# Size consistency and the interfragment term of $E_{xc}$

**Problem.** Two fragments A and B, with electron densities $n_A$ and $n_B$, lie a distance $R$ apart.

(a) Show that, for stable integer electron numbers, $E_{xc}[n_A+n_B]$ tends to $E_{xc}[n_A]+E_{xc}[n_B]$ as $R\to\infty$.

(b) Show that semilocal functionals have this property.

(c) Find the $R$-dependent term of $E_{xc}$ for one electron shared between the fragments, and compare it with that of a semilocal functional.

(d) Decide which functions of global integrals are size consistent, and find the error of an interaction-strength interpolation.

(e) Evaluate this error for a model of Be and Mg far apart.

## Conventions and premises

Hartree atomic units are used. The electrons are nonrelativistic and the nuclei are fixed. With $\hat T$ the kinetic energy and $\hat V_{ee}$ the Coulomb repulsion of the electrons, define for a coupling strength $\lambda\ge0$

$$F_\lambda[n]=\min_{\Gamma\to n}\operatorname{Tr}\Gamma\,(\hat T+\lambda\hat V_{ee}).\tag{1}$$

The minimum runs over all antisymmetric $N$-electron states $\Gamma$, pure or mixed, that have the density $n$. The value $F_0$ is the Kohn–Sham kinetic energy. The Hartree and exchange-correlation energies are

$$U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad E_{xc}[n]=F_1[n]-F_0[n]-U[n].\tag{2}$$

The *interfragment term* is

$$\Delta(R)=E_{xc}[n_A+n_B]-E_{xc}[n_A]-E_{xc}[n_B],\tag{3}$$

and the same definition applies to an approximate functional. A functional is *size consistent* for a pair of fragments if $\Delta(R)\to0$ as $R\to\infty$.

**P1 (separation).** Each density $n_X$, with $X=A,B$, vanishes outside a ball of radius $a$, and $\sqrt{n_X}$ has a square-integrable gradient. The centres of the balls are a distance $R>2a$ apart, and the densities move rigidly when $R$ changes. The electron numbers are $N_X=\int n_X\,d^3r$, and their sum $N$ is an integer.

**P2 (stable integer electron numbers).** Each $N_X$ is a positive integer. For $\lambda=0$ and $\lambda=1$ there is a potential $v_X^\lambda$ such that the Hamiltonian

$$\hat H_X^\lambda=\hat T+\lambda\hat V_{ee}+\sum_i v_X^\lambda(\mathbf r_i),$$

acting on electrons confined to ball $X$, has an $N_X$-electron ground state of density $n_X$ and energy $E_X^\lambda$. Every state with $k$ electrons in that ball, $0\le k\le N$, has an energy of at least $E_X^\lambda+\gamma|k-N_X|$, with a fixed $\gamma>0$. At $\lambda=0$ the ground state is a nondegenerate determinant.

The additive constant of each potential may be chosen separately, so P2 is a condition on each fragment by itself. Steps 1 to 3 and part (c) do not use P2.

## (a) Additivity for integer electron numbers

**Step 1. The Hartree cross term.** The functional $U$ is quadratic in the density, so

$$U[n_A+n_B]=U[n_A]+U[n_B]+J,\qquad J=\iint\frac{n_A(\mathbf r)\,n_B(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\tag{4}$$

The distance between a point of A and a point of B lies between $R-2a$ and $R+2a$. Because the densities are non-negative,

$$\frac{N_AN_B}{R+2a}\le J\le\frac{N_AN_B}{R-2a}.\tag{5}$$

**Step 2. Sectors of fixed electron number.** Take any state $\Gamma$ with density $n=n_A+n_B$. The density vanishes outside the two balls, so every electron is in one of them. Configuration space therefore splits into disjoint sectors, labelled by the number $k$ of electrons in A. A differential or multiplicative operator has no matrix elements between functions that live in separated regions. Hence $\hat T$ and $\hat V_{ee}$ do not couple the sectors, and their expectation values are averages over the sectors with probabilities $p_k$.

Sorting the electrons and electron pairs by ball gives

$$\operatorname{Tr}\Gamma(\hat T+\lambda\hat V_{ee})=\langle\hat T_A+\lambda\hat V_A\rangle+\langle\hat T_B+\lambda\hat V_B\rangle+\lambda\langle\hat V_{AB}\rangle.\tag{6}$$

Here $\hat V_X$ contains the pairs within ball $X$, and $\hat V_{AB}$ the pairs with one electron in each ball. The density fixes the mean of $k$ and leaves its variance $\sigma^2$ open:

$$\sum_kp_k\,k=N_A,\qquad\sigma^2=\sum_kp_k\,(k-N_A)^2.$$

**Step 3. The repulsion between the fragments.** Sector $k$ contains $k(N-k)$ interfragment pairs. Their mean number is

$$\sum_kp_k\,k(N-k)=NN_A-(N_A^2+\sigma^2)=N_AN_B-\sigma^2.$$

The limits on the distance used in Step 1 hold for each pair, so

$$\frac{N_AN_B-\sigma^2}{R+2a}\le\langle\hat V_{AB}\rangle\le\frac{N_AN_B-\sigma^2}{R-2a}.\tag{7}$$

Both $1/(R+2a)$ and $1/(R-2a)$ differ from $1/R$ by at most $2a/[R(R-2a)]$, and both numerators in (5) and (7) lie between $0$ and $N_AN_B$. Subtracting $J$ therefore gives

$$\left|\langle\hat V_{AB}\rangle-J+\frac{\sigma^2}{R}\right|\le\frac{4aN_AN_B}{R(R-2a)}.\tag{8}$$

To order $1/R$, the interfragment repulsion differs from its Hartree value by $-\sigma^2/R$. A term of this order is thus tied to fluctuations of the electron number on a fragment.

**Step 4. Upper bound on $F_\lambda$.** Now use the integer numbers of P2. As a trial state take the antisymmetrised product of the minimising states of $n_A$ and $n_B$. Terms of the antisymmetriser that put different sets of electrons into A do not overlap, so all cross terms between them vanish. The trial state has the density $n_A+n_B$, and each ball retains its own kinetic and repulsion energies. The interfragment pair density is the product $n_A(\mathbf r)n_B(\mathbf r')$, so $\langle\hat V_{AB}\rangle=J$. The minimum (1) cannot exceed the trial value:

$$F_\lambda[n]\le F_\lambda[n_A]+F_\lambda[n_B]+\lambda J.\tag{9}$$

**Step 5. Lower bound on $F_\lambda$.** Let $\lambda$ be $0$ or $1$, and return to an arbitrary $\Gamma$ with density $n$. By the variational principle, the ground state in P2 minimises $\langle\hat T+\lambda\hat V_{ee}\rangle$ among the $N_X$-electron states of density $n_X$. Consequently

$$E_X^\lambda=F_\lambda[n_X]+\int v_X^\lambda\,n_X\,d^3r.$$

In sector $k$, tracing out the electrons of B leaves a $k$-electron state confined to A, to which the energy bound of P2 applies. Averaging over the sectors gives

$$\langle\hat T_A+\lambda\hat V_A\rangle+\int v_A^\lambda\,n_A\,d^3r\ge E_A^\lambda+\gamma m,\qquad m=\sum_kp_k|k-N_A|.$$

The potential terms on the two sides cancel, which leaves

$$\langle\hat T_A+\lambda\hat V_A\rangle\ge F_\lambda[n_A]+\gamma m.$$

Ball B holds $N-k$ electrons, and $|N-k-N_B|=|k-N_A|$. The same inequality therefore holds for B with the same $m$. Inserting both inequalities and the left side of (7) into (6) yields

$$\operatorname{Tr}\Gamma(\hat T+\lambda\hat V_{ee})\ge F_\lambda[n_A]+F_\lambda[n_B]+\frac{\lambda N_AN_B}{R+2a}+\left[2\gamma m-\frac{\lambda\sigma^2}{R+2a}\right].$$

The bracket compares the cost of moving electrons with the repulsion that this saves. Put $M=\max(N_A,N_B)$. Since $|k-N_A|\le M$ for every $k$, we have $\sigma^2\le Mm$. The bracket is then non-negative whenever

$$R\ge R_0=\frac{M}{2\gamma}-2a.\tag{10}$$

For such $R$ the bracket can be dropped. The remaining bound does not depend on $\Gamma$, so it holds for the minimum:

$$F_\lambda[n]\ge F_\lambda[n_A]+F_\lambda[n_B]+\frac{\lambda N_AN_B}{R+2a}.\tag{11}$$

**Step 6. The limit.** At $\lambda=0$ the bounds (9) and (11) coincide:

$$F_0[n]=F_0[n_A]+F_0[n_B].\tag{12}$$

The product state of Step 4 attains this minimum, so the occupied Kohn–Sham orbitals of the pair are those of the two fragments. From (2), (3), (4) and (12),

$$\Delta(R)=F_1[n]-F_1[n_A]-F_1[n_B]-J.$$

By (9) this is not positive. By (11) and (5) it is at least $N_AN_B\,[1/(R+2a)-1/(R-2a)]$. Hence, under P1 and P2 and for $R\ge R_0$,

$$\boxed{-\frac{4aN_AN_B}{R^2-4a^2}\le\Delta(R)\le0.}\tag{13}$$

It follows that $E_{xc}[n_A+n_B]\to E_{xc}[n_A]+E_{xc}[n_B]$. It also follows that $R\,\Delta(R)\to0$, so stable integer fragments have no interfragment term of order $1/R$.

## (b) Semilocal functionals

**Step 7. Splitting the integral.** A semilocal functional has the form

$$E_{xc}^{\rm SL}[n]=\int e(n,\nabla n,\nabla^2n,\tau)\,d^3r,\qquad\tau=\frac12\sum_i|\nabla\phi_i|^2,$$

where the sum runs over the occupied Kohn–Sham spin orbitals. The energy density $e$ is taken to be integrable, to have no explicit dependence on position, and to vanish where all its arguments vanish. This form includes the LDA, the GGAs and the meta-GGAs.

Inside ball A, the density $n_B$ and its derivatives are zero. By Step 6 the orbitals of B contribute nothing to $\tau$ there. All arguments of $e$ thus have the values that they have for fragment A alone. The same holds in ball B, and outside both balls $e=0$. The integral splits into two:

$$E_{xc}^{\rm SL}[n_A+n_B]=E_{xc}^{\rm SL}[n_A]+E_{xc}^{\rm SL}[n_B].\tag{14}$$

The interfragment term is zero, however nonlinear $e$ may be. The reason is that the nonlinear operation acts at each point before the integration, and no point belongs to both fragments.

**Step 8. Orbital exchange.** The exchange energy of the Kohn–Sham determinant is

$$E_x=-\frac12\sum_{i,j}^{\text{same spin}}\iint\frac{\phi_i^*(\mathbf r)\phi_j(\mathbf r)\,\phi_j^*(\mathbf r')\phi_i(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

If $i$ and $j$ belong to different balls, the product $\phi_i^*(\mathbf r)\phi_j(\mathbf r)$ vanishes everywhere. Under P1 and P2, $E_x$ is therefore additive. So is a hybrid $bE_x+E_{xc}^{\rm SL}$ with a fixed fraction $b$, being a linear combination of additive terms.

## (c) One shared electron

**Step 9. The functional for $N=1$.** Let $\rho_A$ and $\rho_B$ be spherical densities that satisfy P1 and each integrate to one. Take

$$n=q\,\rho_A+(1-q)\,\rho_B,\qquad0<q<1.$$

The fragment numbers are $q$ and $1-q$, so P2 does not hold. Definition (1) does not cover such fragments separately, and the interfragment term here means the part of $E_{xc}[n]$ that depends on $R$.

One electron has no partner to repel. Thus $\hat V_{ee}=0$ and $F_1=F_0$, and (2) reduces to $E_{xc}=-U$. With (4),

$$E_{xc}[n]=-q^2U[\rho_A]-(1-q)^2U[\rho_B]-J.$$

**Step 10. The cross term.** The average of the inverse distance over a sphere of radius $r$, seen from a point at a distance $d>r$ from its centre, is

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{d^2+r^2-2dru}}=\frac{(d+r)-(d-r)}{2dr}=\frac1d.$$

Every point of B lies outside A, so the density $q\rho_A$ acts there as a point charge $q$ at the centre of A. That centre lies outside B, and a second use of the average gives $J=q(1-q)/R$. Therefore

$$\boxed{E_{xc}[n]=-q^2U[\rho_A]-(1-q)^2U[\rho_B]-\frac{q(1-q)}{R}.}\tag{15}$$

This agrees with Step 3. The electron is in A with probability $p_1=q$ and in B with probability $p_0=1-q$, so

$$\sigma^2=q(1-q)^2+(1-q)q^2=q(1-q).$$

The mean pair number $N_AN_B-\sigma^2$ is zero, as it must be for one electron, and the last term of (15) is $-\sigma^2/R$.

**Step 11. What a semilocal form gives.** The occupied orbital can be taken as $\sqrt n$, so $\tau=|\nabla n|^2/(8n)$ is fixed by the local density and its gradient. The splitting of Step 7 applies again:

$$E_{xc}^{\rm SL}[n]=E_{xc}^{\rm SL}[q\rho_A]+E_{xc}^{\rm SL}[(1-q)\rho_B].$$

The right side does not depend on $R$, so the cross term of (15) is missing. The sum $U+E_{xc}$ is zero for one electron, whereas

$$U[n]+E_{xc}^{\rm SL}[n]=C(q)+\frac{q(1-q)}{R},\tag{16}$$

where $C(q)$ collects the terms within the two balls. The electron repels itself across the gap with the energy $q(1-q)/R$, which takes its largest value, $1/(4R)$, at $q=1/2$. A different choice of $e$ changes $C(q)$ and cannot remove this term. For one orbital the formula of Step 8 gives $E_x=-U$, so the hybrid with fraction $b$ retains the repulsion $(1-b)\,q(1-q)/R$.

## (d) Functions of global integrals

**Step 12. Additivity requires linearity.** Consider an approximation $f(\mathbf x[n])$, where $\mathbf x$ is a list of integrals over the whole system, each additive as $R\to\infty$. Let $f$ be continuously differentiable on an open convex cone of admissible values, so that sums of admissible values are admissible. By continuity the interfragment term tends to

$$\Delta_\infty=f(\mathbf x_A+\mathbf x_B)-f(\mathbf x_A)-f(\mathbf x_B).\tag{17}$$

Suppose that this vanishes for all $\mathbf x_A$ and $\mathbf x_B$ in the cone. Differentiating with respect to each in turn gives

$$\nabla f(\mathbf x_A)=\nabla f(\mathbf x_A+\mathbf x_B)=\nabla f(\mathbf x_B).$$

The two points are arbitrary, so the gradient is a constant vector $\mathbf c$, and $f=\mathbf c\cdot\mathbf x+f_0$. Substitution in (17) gives $f_0=0$. Conversely, $f=\mathbf c\cdot\mathbf x$ makes (17) vanish. Thus **$\Delta_\infty$ vanishes for all pairs of admissible values if and only if $f$ is linear.**

A nonlinear $f$ can still be additive for particular pairs. If it is homogeneous of degree one and $\mathbf x_B=\kappa\mathbf x_A$ with $\kappa>0$, then

$$f(\mathbf x_A+\mathbf x_B)=(1+\kappa)f(\mathbf x_A)=f(\mathbf x_A)+f(\mathbf x_B).$$

A test on two identical fragments therefore cannot reveal the failure of such a function.

**Step 13. The interpolation.** By the Hellmann–Feynman theorem, $dF_\lambda/d\lambda$ is the repulsion $\langle\hat V_{ee}\rangle_\lambda$ in the minimising state of (1), wherever the derivative exists. Integration from $0$ to $1$ turns (2) into the adiabatic connection

$$E_{xc}=\int_0^1W_\lambda\,d\lambda,\qquad W_\lambda=\langle\hat V_{ee}\rangle_\lambda-U.$$

An interaction-strength interpolation models $W_\lambda$ from its behaviour at weak and strong coupling. We take the form of Seidl, Perdew and Levy (SPL), with three global ingredients: the value $W_0=E_x$, the initial slope $W_0'$, and the strong-coupling limit $W_\infty$.

**P3 (ingredients).** The three ingredients are additive as $R\to\infty$; for $W_0$ this is Step 8. Each fragment has $W_0'<0$ and $W_\infty<W_0$.

With the positive quantities $z=W_0-W_\infty$ and $\chi=-W_0'/z$, the interpolation is

$$W_\lambda^{\rm SPL}=W_\infty+\frac{z}{\sqrt{1+2\chi\lambda}}.\tag{18}$$

Its value at $\lambda=0$ is $W_\infty+z=W_0$, its slope there is $-z\chi=W_0'$, and it tends to $W_\infty$ at large $\lambda$. Put $t=\sqrt{1+2\chi}$, so that $2\chi=(t-1)(t+1)$. Then

$$\int_0^1\frac{d\lambda}{\sqrt{1+2\chi\lambda}}=\frac{t-1}{\chi}=\frac{2}{1+t}.$$

Using $W_\infty=W_0-z$, we obtain

$$E_{xc}^{\rm SPL}=W_0+z\,g(\chi),\qquad g(\chi)=\frac{2}{1+t}-1=\frac{1-t}{1+t}.\tag{19}$$

The term $z\,g(\chi)$ is the correlation energy $E_c^{\rm SPL}$. Multiplying all three ingredients by a common positive factor multiplies $W_0$ and $z$ by that factor and leaves $\chi$ unchanged. Hence (19) is homogeneous of degree one.

Differentiating twice under the integral sign, or directly with $dt/d\chi=1/t$, gives

$$g''(\chi)=3\int_0^1\frac{\lambda^2\,d\lambda}{(1+2\chi\lambda)^{5/2}}=\frac{2(1+3t)}{t^3(1+t)^3}.\tag{20}$$

The integral shows that $g''$ is positive and decreases with $\chi$. In particular, (19) is nonlinear.

**Step 14. Sign and size of the error.** By P3 the separated pair has $z_{AB}=z_A+z_B$ and $z_{AB}\chi_{AB}=z_A\chi_A+z_B\chi_B$. Its parameter $\chi$ is thus a weighted mean:

$$\chi_{AB}=w_A\chi_A+w_B\chi_B,\qquad w_X=\frac{z_X}{z_A+z_B}.$$

The linear term $W_0$ cancels in (17), leaving

$$\Delta_\infty=z_{AB}\left[g(\chi_{AB})-w_A\,g(\chi_A)-w_B\,g(\chi_B)\right].\tag{21}$$

Taylor's theorem about $\chi_{AB}$, with the Lagrange remainder, gives

$$g(\chi_X)=g(\chi_{AB})+g'(\chi_{AB})(\chi_X-\chi_{AB})+\tfrac12g''(\xi_X)(\chi_X-\chi_{AB})^2,$$

with $\xi_X$ between $\chi_X$ and $\chi_{AB}$. The deviations from the mean are

$$\chi_A-\chi_{AB}=w_B(\chi_A-\chi_B),\qquad\chi_B-\chi_{AB}=-w_A(\chi_A-\chi_B).$$

In (21) the constant terms cancel because $w_A+w_B=1$, and the linear terms cancel because the weighted deviations sum to zero. The weighted squares sum to $w_Aw_B(\chi_A-\chi_B)^2$. By the intermediate value theorem, the resulting weighted mean of $g''(\xi_A)$ and $g''(\xi_B)$ equals $g''(\xi)$ for some $\xi$ between $\chi_A$ and $\chi_B$. Therefore

$$\boxed{\Delta_\infty=-K\,g''(\xi),\qquad K=\frac{z_Az_B}{2(z_A+z_B)}\,(\chi_A-\chi_B)^2.}\tag{22}$$

Under P3 the interpolation is size consistent if and only if $\chi_A=\chi_B$. For any other pair it places the separated system below the sum of its fragments, by an amount that survives as $R\to\infty$. Since $g''$ decreases, its values at $\chi_A$ and $\chi_B$ bracket $g''(\xi)$.

The offset can be removed from an interaction energy by taking $f(\mathbf x_A+\mathbf x_B)$ as the reference in place of $f(\mathbf x_A)+f(\mathbf x_B)$. The difference $f(\mathbf x[n_A+n_B])-f(\mathbf x_A+\mathbf x_B)$ tends to zero by P3 and the continuity of $f$.

## (e) Numerical illustration: Be and Mg far apart

Model Be (fragment A) and Mg (fragment B) as neutral spherical fragments with $N_A$ = 4 and $N_B$ = 12 electrons that satisfy P1 to P3. Assume a radius $a$ = 6 bohr and a stability constant $\gamma$ = 0.05 hartree. The three ingredients of each fragment in the table are also assumed, round parameters, so all results below belong to this model.

For neutral spherical fragments the electrostatic cross terms cancel. By the spherical average of Step 10, the nuclear repulsion and $J$ each equal $N_AN_B/R$, and the two attractions between a nucleus and the other fragment's electrons each equal $-N_AN_B/R$. The Kohn–Sham kinetic energy is additive by (12). At fixed fragment densities, the whole interaction energy is therefore the interfragment term of $E_{xc}$.

The last column of the table follows by adding the ingredients, and the last three rows follow from Step 13. Energies are in hartree.

| Quantity | Model Be | Model Mg | Separated pair |
|---|---|---|---|
| $W_0$ | −2.7 | −16.0 | -18.7 |
| $W_0'$ | −0.25 | −1.2 | -1.45 |
| $W_\infty$ | −4.0 | −26.0 | -30.0 |
| $z$ | 1.3 | 10.0 | 11.3 |
| $\chi$ | 0.1923 | 0.1200 | 0.1283 |
| $E_c^{\rm SPL}=z\,g(\chi)$ | -0.105530 | -0.537261 | -0.644640 |

The correlation energies of the two fragments add up to -0.642790 hartree, whereas the interpolation applied to the pair gives -0.644640 hartree. The difference is the error (21):

**$\Delta_\infty$ = −0.00185 hartree = −50.3 meV.**

Equation (22) provides a check. Here $K$ = 0.00301 hartree, and (20) gives $g''(\chi_A)$ = 0.539 and $g''(\chi_B)$ = 0.666. The magnitude of the error must therefore lie between 44.1 meV and 54.5 meV, and it does. For two model Be fragments, or two model Mg fragments, $K=0$ and the error vanishes.

The error (21) is compared in the figure with the two bounds that follow from (22), as $\chi_A$ varies at fixed $z_A$ = 1.3 hartree, $z_B$ = 10.0 hartree and $\chi_B$ = 0.1200. It stays between the bounds, vanishes only at $\chi_A=\chi_B$, and is negative on both sides, with a magnitude that grows roughly as the square of the mismatch. Model Be lies at $\chi_A$ = 0.1923, where the error is −50.3 meV.

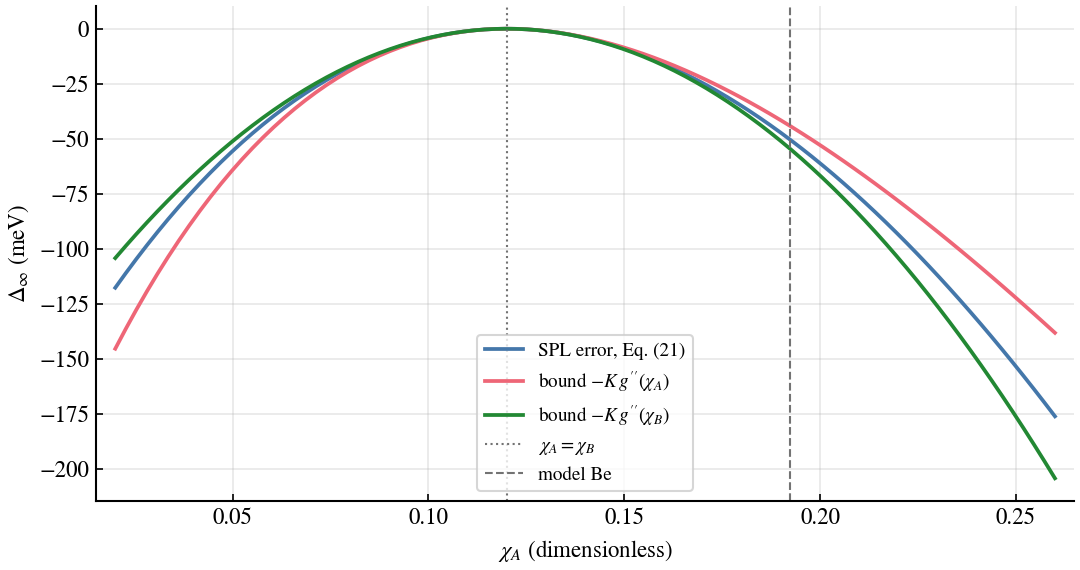

For the functional defined by (2), the bound (13) applies beyond $R_0$ = 108 bohr. Its magnitude equals $|\Delta_\infty|$ at

$$R_*=\sqrt{4a^2+\frac{4aN_AN_B}{|\Delta_\infty|}},$$

which is 789 bohr, or 41.8 nm, and exceeds $R_0$. Beyond $R_*$ the interaction energy of the model pair is smaller in magnitude than $|\Delta_\infty|$, and it tends to zero. The interpolation instead leaves the Be and Mg fragments bound by 50.3 meV at infinite separation.